# How deep before the shortcut works?

Molecules leave the flat bottom of a long trench of width $W$ and depth $H$. They leave diffusely, equally from every part of the bottom, and fly straight without colliding in the gas. Some reach the opening directly; the rest hit a sidewall first.

In each cross-section below, an arc marks off the depth $H$ on the diagonal, leaving a pink piece of length $p$. Averaged over the bottom, the fraction of molecules that reach the opening directly is $p/W$. Each box underneath has width $W$. Its pink bar repeats $p$, and its orange bar shows the shortcut $W^2/(2H)$.

1. Which is the shallowest trench drawn where most molecules hit a sidewall first?
2. Which is the shallowest trench drawn where the shortcut is less than 10% too large? Where the bars are too alike to compare, use the right-angled triangle to get the error from a rough reading of $p$.
3. For a trench ten times as deep as it is wide, estimate the directly escaping fraction and the shortcut's percentage error.

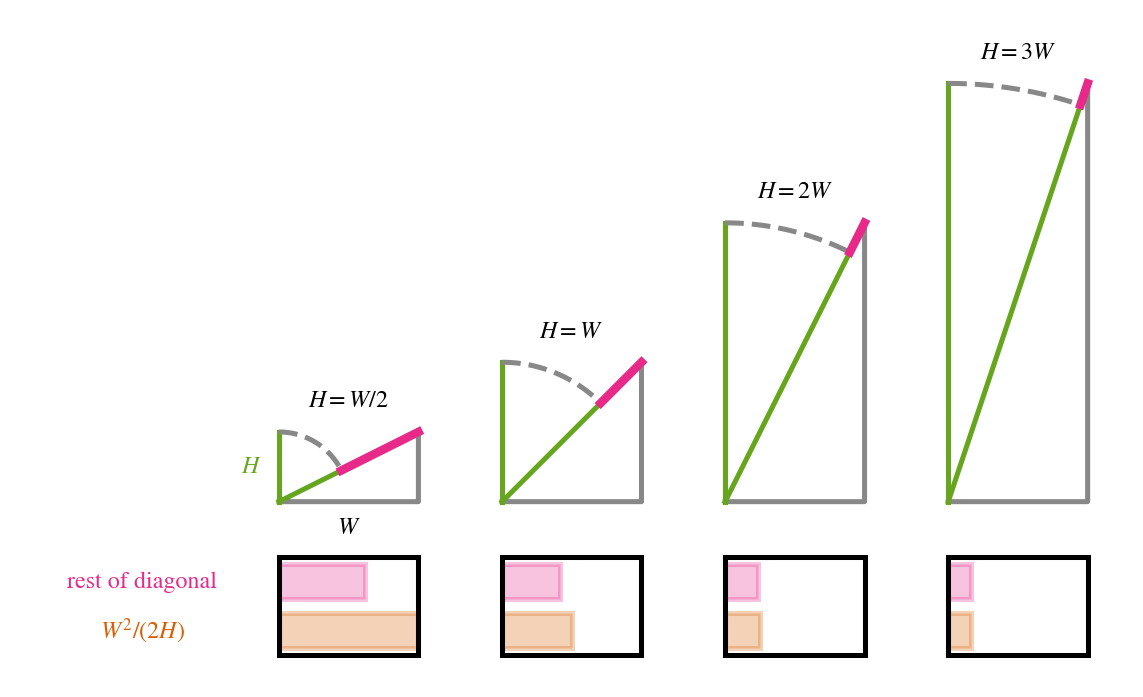

## Solution

**1.** Look for the first pink bar that ends before the middle of its box. In the leftmost box it passes the middle; in the next it stops short. The answer is the square trench, $H=W$.

**2.** The diagonal has length $H+p$, so Pythagoras gives

$$(H+p)^2=H^2+W^2 \quad\Rightarrow\quad p\,(2H+p)=W^2 .$$

Dividing by $2Hp$ compares the shortcut with the true length:

$$\frac{W^2/(2H)}{p}=1+\frac{p}{2H}.$$

The relative error is therefore $p/(2H)$: the pink piece compared with twice the green depth.

For $H=W$, the pink bar fills about 0.4 of the box, so the error is about $0.4/2=20\%$. The shallower trench does worse still, since its $p$ is longer and its $H$ shorter.

For $H=2W$, the bar fills roughly a quarter of the box, and the error is about $0.25/4\approx 6\%$. Even a careless reading of 0.3 would give only 7.5%. The answer is $H=2W$.

**3.** At this depth the shortcut is good enough to supply $p$ itself:

$$\frac{p}{W}\approx\frac{W}{2H}=\frac1{20}=5\%,\qquad
\frac{p}{2H}\approx\frac{0.05}{20}=0.25\%.$$

About 95% of the molecules hit a sidewall first, while the shortcut is wrong by only a quarter of a per cent of its value.

The two effects fade at different rates. In deep trenches, doubling the depth halves the direct escape but quarters the shortcut's relative error. The correction soon becomes negligible, long before the escape itself does.